# How does the ratio of stabilisation to decomposition in chemical activation depend on pressure?

**Question**

Take the addition H + *cis*-2-butene → *sec*-butyl at 300 K, and suppose that the radical is born with more energy than it needs to fall apart. A fraction $D$ decomposes and a fraction $S$ is stabilised by collisions. With one decomposition rate coefficient $k$ and a collision frequency $\omega$ I get $S/D=\omega/k$, so the combination $\omega D/S$ should be the same at every pressure.

What replaces this when the radicals are born with a spread of energies? And what changes if one collision is not enough to stabilise them? I am looking for a derivation from the master equation, with both pressure limits and a worked example.

**Answer**

Call your combination the apparent rate coefficient,

$$k_a\equiv\omega\,\frac{D}{S}.$$

The two effects move it in opposite directions. If one collision stabilises, a spread of birth energies makes $k_a$ rise with pressure, from the harmonic mean of $k$ to its arithmetic mean. If $n\ge2$ collisions are needed from a single birth energy, $k_a$ falls with pressure, and $S\propto\omega^n$ at low pressure. Both results follow from one master equation.

## 1. Premises and conventions

1. **The adduct.** The adduct (the radical in your example) is described by its internal energy $E$, measured from its ground state; angular momentum is not resolved. It decomposes by first-order kinetics with the rate coefficient $k(E)=k_d(E)+k_r(E)$. Here $k_d$ belongs to the channel that gives new products, with threshold $E_d$, and $k_r$ to the return to the reactants, with threshold $E_r>E_d$. The total $k(E)$ vanishes for $E\le E_d$ and is positive and non-decreasing above $E_d$. The yield $D$ counts both channels.

2. **The source.** The reactants are in thermal equilibrium at temperature $T$ and are kept at constant concentrations. They form adducts at a rate $J$ per unit volume, with a normalised nascent distribution $F(E)$ that is zero below $E_r$ and positive above it. Angle brackets denote the nascent average, $\langle g\rangle=\int F(E)\,g(E)\,dE$. The averages $\langle k^2\rangle$ and $\langle E^2\rangle$ are finite.

3. **Collisions.** An adduct meets bath molecules at random times, with a frequency $\omega$ that is independent of $E$ and proportional to the pressure. A collision takes it from $E'$ to $E$ with a normalised probability density $P(E|E')$. No other process changes its energy or removes it.

4. **Stabilisation.** An adduct that arrives at $E\le E_d$ counts as stabilised and is not reactivated. The yields refer to the steady state of the population above $E_d$.

By premises 1 and 2, every newborn adduct has

$$k(E)\ge k_{\min}\equiv k(E_r)>0. \tag{1}$$

## 2. The master equation and the yields

Let $N(E)\,dE$ be the number density of adducts between $E$ and $E+dE$. For $E>E_d$ it gains from the source, loses by collision and by decomposition, and gains by collisions from other energies:

$$\frac{\partial N(E)}{\partial t}=JF(E)-[\omega+k(E)]\,N(E)+\omega\int_{E_d}^{\infty}P(E|E')\,N(E')\,dE'. \tag{2}$$

The integral starts at $E_d$ because of premise 4. The probability that a collision at energy $E'$ stabilises the adduct is

$$q(E')=\int_0^{E_d}P(E|E')\,dE .$$

Each yield is the corresponding steady flux divided by the rate of formation:

$$S=\frac{\omega}{J}\int_{E_d}^\infty q\,N\,dE,\qquad D=\frac1J\int_{E_d}^\infty k\,N\,dE. \tag{3}$$

Now set $\partial N/\partial t=0$ and integrate (2) over $E>E_d$. Since $P$ is normalised, its integral over this range is $1-q(E')$, and so

$$0=J-\omega\int N\,dE-\int kN\,dE+\omega\int(1-q)\,N\,dE .$$

The two terms $\omega\int N\,dE$ cancel. Dividing the rest by $J$ gives, for any collision kernel,

$$S+D=1,\qquad k_a=\omega\left(\frac1S-1\right). \tag{4}$$

## 3. The nascent distribution

Detailed balance fixes $F$. Imagine the product channel closed and the adduct in equilibrium with the reactants. Its population is then proportional to $\rho(E)\,e^{-E/k_BT}$, where $\rho$ is its density of states. At each energy the rate of formation equals the rate of return, which is this population times $k_r(E)$.

The rate of formation is set by the thermal reactants, so it keeps the same energy dependence when the adduct is out of equilibrium. Hence $F\propto k_r\,\rho\,e^{-E/k_BT}$.

Assume further that energy is redistributed statistically within the adduct before it reacts, and that the transition states are not recrossed. The RRKM formula then applies to each channel $j=d,r$:

$$k_j(E)=\frac{W_j(E-E_j)}{h\,\rho(E)}. \tag{5}$$

Here $W_j(x)$ is the number of states of transition state $j$ with energy up to $x$ above its threshold, and $h$ is Planck's constant. The density of states cancels in the product $k_r\rho$. With $x=E-E_r\ge0$,

$$F=\frac{W_r(x)\,e^{-x/k_BT}}{\displaystyle\int_0^\infty W_r(x')\,e^{-x'/k_BT}\,dx'}. \tag{6}$$

Thus $F$ is determined by the entrance transition state and the temperature, and it does not depend on pressure.

## 4. Strong collisions

Define a strong collision as one that stabilises with certainty: $q=1$, and $P(E|E')=0$ for $E>E_d$. The integral in (2) then vanishes, and the steady state is

$$N(E)=\frac{J\,F(E)}{\omega+k(E)}. \tag{7}$$

Inserting this in (3) gives

$$\boxed{S=\left\langle\frac{\omega}{\omega+k}\right\rangle,\qquad D=\left\langle\frac{k}{\omega+k}\right\rangle=1-S.} \tag{8}$$

The factor $\omega/(\omega+k)$ is the probability that a collision comes before decomposition. An adduct escapes both for a time $t$ with probability $e^{-(\omega+k)t}$ and then collides within $dt$ with probability $\omega\,dt$, and

$$\int_0^\infty\omega\,e^{-(\omega+k)t}\,dt=\frac{\omega}{\omega+k}.$$

From (8), the ratio of the yields is $S/D=\omega/k_a$ with

$$k_a=\frac{\langle k/(\omega+k)\rangle}{\langle 1/(\omega+k)\rangle}=\frac{\int kN\,dE}{\int N\,dE}. \tag{9}$$

So $k_a$ is the mean of $k$ over the steady population (7). If all adducts have the same $k$, then $k_a=k$ and your formula is recovered. Otherwise the shape of $N(E)$ changes with $\omega$, and $k_a$ changes with it.

### Low pressure

By (1), $1/(\omega+k)\le1/k_{\min}$, and also $k/(\omega+k)\le1$. The dominated convergence theorem therefore allows the limit $\omega\to0$ to be taken inside both averages in (9). The numerator tends to 1 and the denominator to $\langle1/k\rangle$:

$$\boxed{k_{a,0}=\frac{1}{\langle1/k\rangle},\qquad \frac SD\simeq\omega\left\langle\frac1k\right\rangle\quad(\omega\to0).} \tag{10}$$

In this limit $N\propto F/k$. Each birth energy is weighted by its lifetime, which favours the adducts that decompose slowly.

### High pressure

Multiply the numerator and the denominator of (9) by $\omega$. The numerator becomes the average of $k\omega/(\omega+k)$, which is bounded by $k$ and tends to $k$. The denominator becomes the average of $\omega/(\omega+k)$, which is bounded by 1 and tends to 1. By the same theorem,

$$\boxed{k_{a,\infty}=\langle k\rangle,\qquad \frac SD\simeq\frac{\omega}{\langle k\rangle}\quad(\omega\to\infty).} \tag{11}$$

Now $N\propto F$, because collisions remove adducts of all energies at the same rate.

### Between the limits

Write $G(\omega)=\langle1/(\omega+k)\rangle$, so that $S=\omega G$ and, by (4), $k_a=1/G-\omega$. The bound (1) permits differentiation under the average, which gives $dG/d\omega=-\langle(\omega+k)^{-2}\rangle$. Therefore

$$\frac{dk_a}{d\omega}=\frac{\langle(\omega+k)^{-2}\rangle-\langle(\omega+k)^{-1}\rangle^2}{G^2}\ge0. \tag{12}$$

The numerator is the variance of $1/(\omega+k)$. It is positive unless $k$ has a single value over the nascent distribution. Hence $k_a$ rises monotonically from (10) to (11), and at every pressure

$$\frac{\omega}{\langle k\rangle}\le\frac SD\le\omega\left\langle\frac1k\right\rangle. \tag{13}$$

By (8), $S$ increases steadily from 0 to 1, so there is one collision frequency at which $S=D$. There $\omega=k_a$, which places this frequency between $1/\langle1/k\rangle$ and $\langle k\rangle$.

The approach to the upper limit measures the spread of $k$. From (9),

$$\langle k\rangle-k_a=\frac1G\left\langle\frac{\langle k\rangle-k}{\omega+k}\right\rangle .$$

Inside the average subtract $(\langle k\rangle-k)/(\omega+\langle k\rangle)$, whose mean is zero, and put the two fractions over a common denominator:

$$\langle k\rangle-k_a=\frac{1}{(\omega+\langle k\rangle)\,G}\left\langle\frac{(k-\langle k\rangle)^2}{\omega+k}\right\rangle\simeq\frac{\langle k^2\rangle-\langle k\rangle^2}{\omega}\quad(\omega\to\infty). \tag{14}$$

The last step uses $\omega G\to1$ and the finiteness of $\langle k^2\rangle$.

## 5. A cascade from one birth energy

Replace the strong collision by a stepladder, in which each collision removes the same energy $\Delta E\le E_d$ and none adds energy:

$$P(E|E')=\delta(E-E'+\Delta E).$$

Equation (2) is linear, so each birth energy can be treated separately and the results averaged afterwards. An adduct born at $E$ passes through the rungs $E-i\,\Delta E$. The number of rungs above $E_d$ and their rate coefficients are

$$n=\left\lceil\frac{E-E_d}{\Delta E}\right\rceil,\qquad k_i=k(E-i\,\Delta E),\quad i=0,\dots,n-1,$$

where $\lceil\cdot\rceil$ rounds up to an integer. The $n$th collision is the one that stabilises.

Let $N_i$ be the number density on rung $i$. The source feeds the top rung, and each lower rung is fed by the one above it. The steady-state form of (2) is

$$(\omega+k_0)\,N_0=J,\qquad(\omega+k_i)\,N_i=\omega N_{i-1}\quad(1\le i\le n-1).$$

The first equation gives the collisional flux out of the top rung, $\omega N_0=J\omega/(\omega+k_0)$. The second multiplies this flux by $\omega/(\omega+k_i)$ at each further rung. The flux $\omega N_{n-1}$ out of the last rung is the rate of stabilisation. Writing $\sigma(E)$ for the yield $S$ from this one birth energy,

$$\boxed{\sigma(E)=\prod_{i=0}^{n-1}\frac{\omega}{\omega+k_i}.} \tag{15}$$

For $n=1$ this is the strong-collision factor. All the $k_i$ are positive, so for $\omega$ much smaller than the smallest of them, $k_{n-1}$,

$$\boxed{\sigma\simeq\frac{\omega^n}{k_0k_1\cdots k_{n-1}}.} \tag{16}$$

Since $D\to1$ in this limit, $S/D$ is also proportional to $\omega^n$. At a general pressure, differentiating the logarithm of (15) gives

$$\frac{d\ln\sigma}{d\ln\omega}=\sum_{i=0}^{n-1}\frac{k_i}{\omega+k_i}. \tag{17}$$

A rung with $k_i\gg\omega$ contributes nearly 1 to this slope, and a rung with $k_i\ll\omega$ nearly 0. The slope thus counts the rungs on which decomposition outruns collision.

For the apparent rate coefficient, insert (15) in (4) and multiply out:

$$k_a=\omega\left[\prod_{i=0}^{n-1}\left(1+\frac{k_i}{\omega}\right)-1\right]=\sum_ik_i+\frac1\omega\sum_{i<j}k_ik_j+\dots+\frac{k_0k_1\cdots k_{n-1}}{\omega^{n-1}}. \tag{18}$$

Every coefficient is positive. For $n\ge2$, therefore, $k_a$ falls monotonically with pressure. It diverges as $\omega^{1-n}$ at low pressure and tends to $\sum_ik_i$ at high pressure.

## 6. The cascade with a spread of birth energies

By linearity the total yield is

$$S=\langle\sigma(E)\rangle, \tag{19}$$

where both $n$ and the $k_i$ depend on $E$. No factor in (15) exceeds 1, so $\sigma\le\omega/(\omega+k_0)$. At a given $\omega$ the cascade therefore stabilises no more than strong collisions do, and by (4) its $k_a$ is at least as large. Differentiating (19) shows that the slope $d\ln S/d\ln\omega$ is the average of (17) with the normalised weight $F\sigma/S$.

**High pressure.** For numbers $a_i$ between 0 and 1, $1-\prod a_i\le\sum(1-a_i)$. Applied to (15), this gives $\omega(1-\sigma)\le\sum_ik_i\le n\,k(E)$. Because $n$ grows at most linearly with $E$, this bound has a finite average by premise 2 and the Cauchy–Schwarz inequality. By (18), $\omega(1-\sigma)$ tends to $\sum_ik_i$, while $S\to1$. Dominated convergence then gives

$$k_a\to\left\langle\sum_{i=0}^{n-1}k_i\right\rangle\quad(\omega\to\infty). \tag{20}$$

**Low pressure.** Suppose that $(E_r-E_d)/\Delta E$ is not an integer, and let

$$m=\left\lceil\frac{E_r-E_d}{\Delta E}\right\rceil .$$

Adducts born between $E_r$ and $E_d+m\,\Delta E$ have $n=m$, and those born higher have $n>m$. Since $k$ is non-decreasing, all of them obey

$$\frac{\sigma(E)}{\omega^m}\le\prod_{i=0}^{m-1}\frac{1}{k(E_r-i\,\Delta E)}.$$

The right side is a finite constant, because $E_r-(m-1)\Delta E>E_d$. The limit can again be taken inside the average. By (16), $\sigma/\omega^m$ tends to zero wherever $n>m$, which leaves

$$\lim_{\omega\to0}\frac{S}{\omega^m}=\int_{E_r}^{E_d+m\Delta E}\frac{F(E)\,dE}{k_0k_1\cdots k_{m-1}}. \tag{21}$$

The limiting exponent is thus the smallest number of steps that any newborn adduct needs. For $m\ge2$, $k_a$ diverges as $\omega^{1-m}$, in contrast to the finite limit (10).

## 7. Numerical illustration: a model of H + *cis*-2-butene at 300 K

Represent *sec*-butyl by $s$ classical harmonic oscillators of frequencies $\nu_l$, and each transition state by $s-1$ oscillators of frequencies $\nu_l^\ddagger$. One classical oscillator has the density of states $1/h\nu_l$. Convolving $s$ such densities gives $\rho$; convolving $s-1$ of them and integrating once gives $W$:

$$\rho(E)=\frac{E^{s-1}}{(s-1)!\,\prod_{l=1}^{s}h\nu_l},\qquad W(x)=\frac{x^{s-1}}{(s-1)!\,\prod_{l=1}^{s-1}h\nu_l^\ddagger}.$$

Take the same frequency factor $\nu=\prod\nu_l/\prod\nu_l^\ddagger$ for both channels. Equations (5) and (6) become

$$k_j(E)=\nu\left(1-\frac{E_j}{E}\right)^{s-1}\quad(E>E_j),\qquad F=\frac{x^{s-1}e^{-x/k_BT}}{(s-1)!\,(k_BT)^s}. \tag{22}$$

The total $k$ is non-decreasing and bounded by $2\nu$, and $F$ is a gamma distribution with mean $\langle x\rangle=s\,k_BT$. Premises 1 and 2 are therefore met. For the collisions take hard spheres of contact distance $d$ and reduced mass $\mu$ in an ideal gas at pressure $p$:

$$\omega=\frac{p}{k_BT}\,\pi d^2\sqrt{\frac{8k_BT}{\pi\mu}}. \tag{23}$$

The masses are 57 amu for the radical and 56 amu for a butene bath. The remaining parameters are assumed round values, so the results below are those of the model. Energies are quoted per mole.

| Assumed parameter | Value |
|---|---|
| Number of active oscillators $s$ | 12 |
| Threshold $E_d$ of the product channel | 140 kJ/mol |
| Threshold $E_r$ for return to H + butene | 170 kJ/mol |
| Frequency factor $\nu$ | 1 × 10¹³ s⁻¹ |
| Contact distance $d$ | 0.5 nm |
| Step $\Delta E$ of the cascade | 20 kJ/mol |

Equation (23) gives $\omega/p$ = 8.99 × 10⁴ s⁻¹ Pa⁻¹. The radicals are born on average 29.9 kJ/mol above $E_r$. The averages are integrated numerically up to $x/k_BT$ = 40, which leaves out a fraction 6.1 × 10⁻⁸ of the nascent distribution.

For strong collisions, the limits (10) and (11) are

- $1/\langle1/k\rangle$ = 8.88 × 10⁶ s⁻¹ at low pressure,
- $\langle k\rangle$ = 2.89 × 10⁷ s⁻¹ at high pressure.

They differ by a factor of 3.25. By (13), half of the radicals are stabilised at a pressure between 98.7 Pa and 321 Pa. The yield of the return channel is $\langle k_r/(\omega+k)\rangle$, which is at most $\langle k_r/k\rangle$ = 9.6 × 10⁻⁴.

The table follows from (8) for strong collisions and from (15) and (19) for the cascade, with $k_a$ from (4).

| $p$ (Pa) | $\omega$ (s⁻¹) | $S/D$, strong | $k_a$ (s⁻¹), strong | $S/D$, cascade | $k_a$ (s⁻¹), cascade |
|---|---|---|---|---|---|
| 0.1 | 8990 | 0.00101 | 8.89 × 10⁶ | 2.17 × 10⁻⁴ | 4.15 × 10⁷ |
| 1 | 8.99 × 10⁴ | 0.00995 | 9.04 × 10⁶ | 0.00529 | 1.70 × 10⁷ |
| 10 | 8.99 × 10⁵ | 0.0892 | 1.01 × 10⁷ | 0.0718 | 1.25 × 10⁷ |
| 100 | 8.99 × 10⁶ | 0.634 | 1.42 × 10⁷ | 0.577 | 1.56 × 10⁷ |
| 1000 | 8.99 × 10⁷ | 4.13 | 2.18 × 10⁷ | 3.84 | 2.34 × 10⁷ |
| 10000 | 8.99 × 10⁸ | 32.9 | 2.73 × 10⁷ | 30.5 | 2.95 × 10⁷ |

The strong-collision $k_a$ rises down the table and stays between its two limits, as (12) requires.

In the cascade, a radical born at the mean energy has three rungs, with rate coefficients of 1.76 × 10⁷, 6.43 × 10⁵ and 1130 s⁻¹. A radical born just above $E_r$ has two, so $m=2$ and $S\propto\omega^2$ as $\omega\to0$. At 0.1 Pa the slope $d\ln S/d\ln\omega$ is 1.52, between the strong-collision limit 1 and the cascade limit 2. At that pressure the cascade stabilises fewer radicals than strong collisions do, by a factor of 4.66.

The cascade's $k_a$ diverges as $1/\omega$ at low pressure, by (21), and tends to 3.13 × 10⁷ s⁻¹ at high pressure, by (20). Its value at 10 Pa, 1.25 × 10⁷ s⁻¹, lies below that high-pressure limit. With both a spread of birth energies and stepwise deactivation, the apparent rate coefficient of this model therefore passes through a minimum at a finite pressure.

The opposite trends (12) and (18) that produce this minimum appear in the plot of $k_a$ against pressure at 300 K, with $\Delta E$ = 20 kJ/mol for the cascade. The curve is (18) for radicals all born at the mean energy and falls monotonically, whereas the tabulated strong-collision points rise from $1/\langle1/k\rangle$ towards $\langle k\rangle$. The tabulated cascade points contain both effects, so they first fall and then rise.

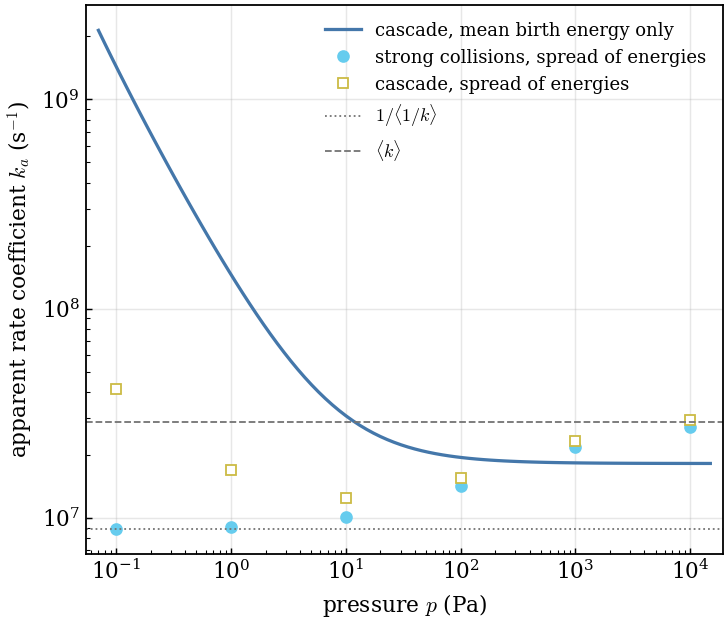

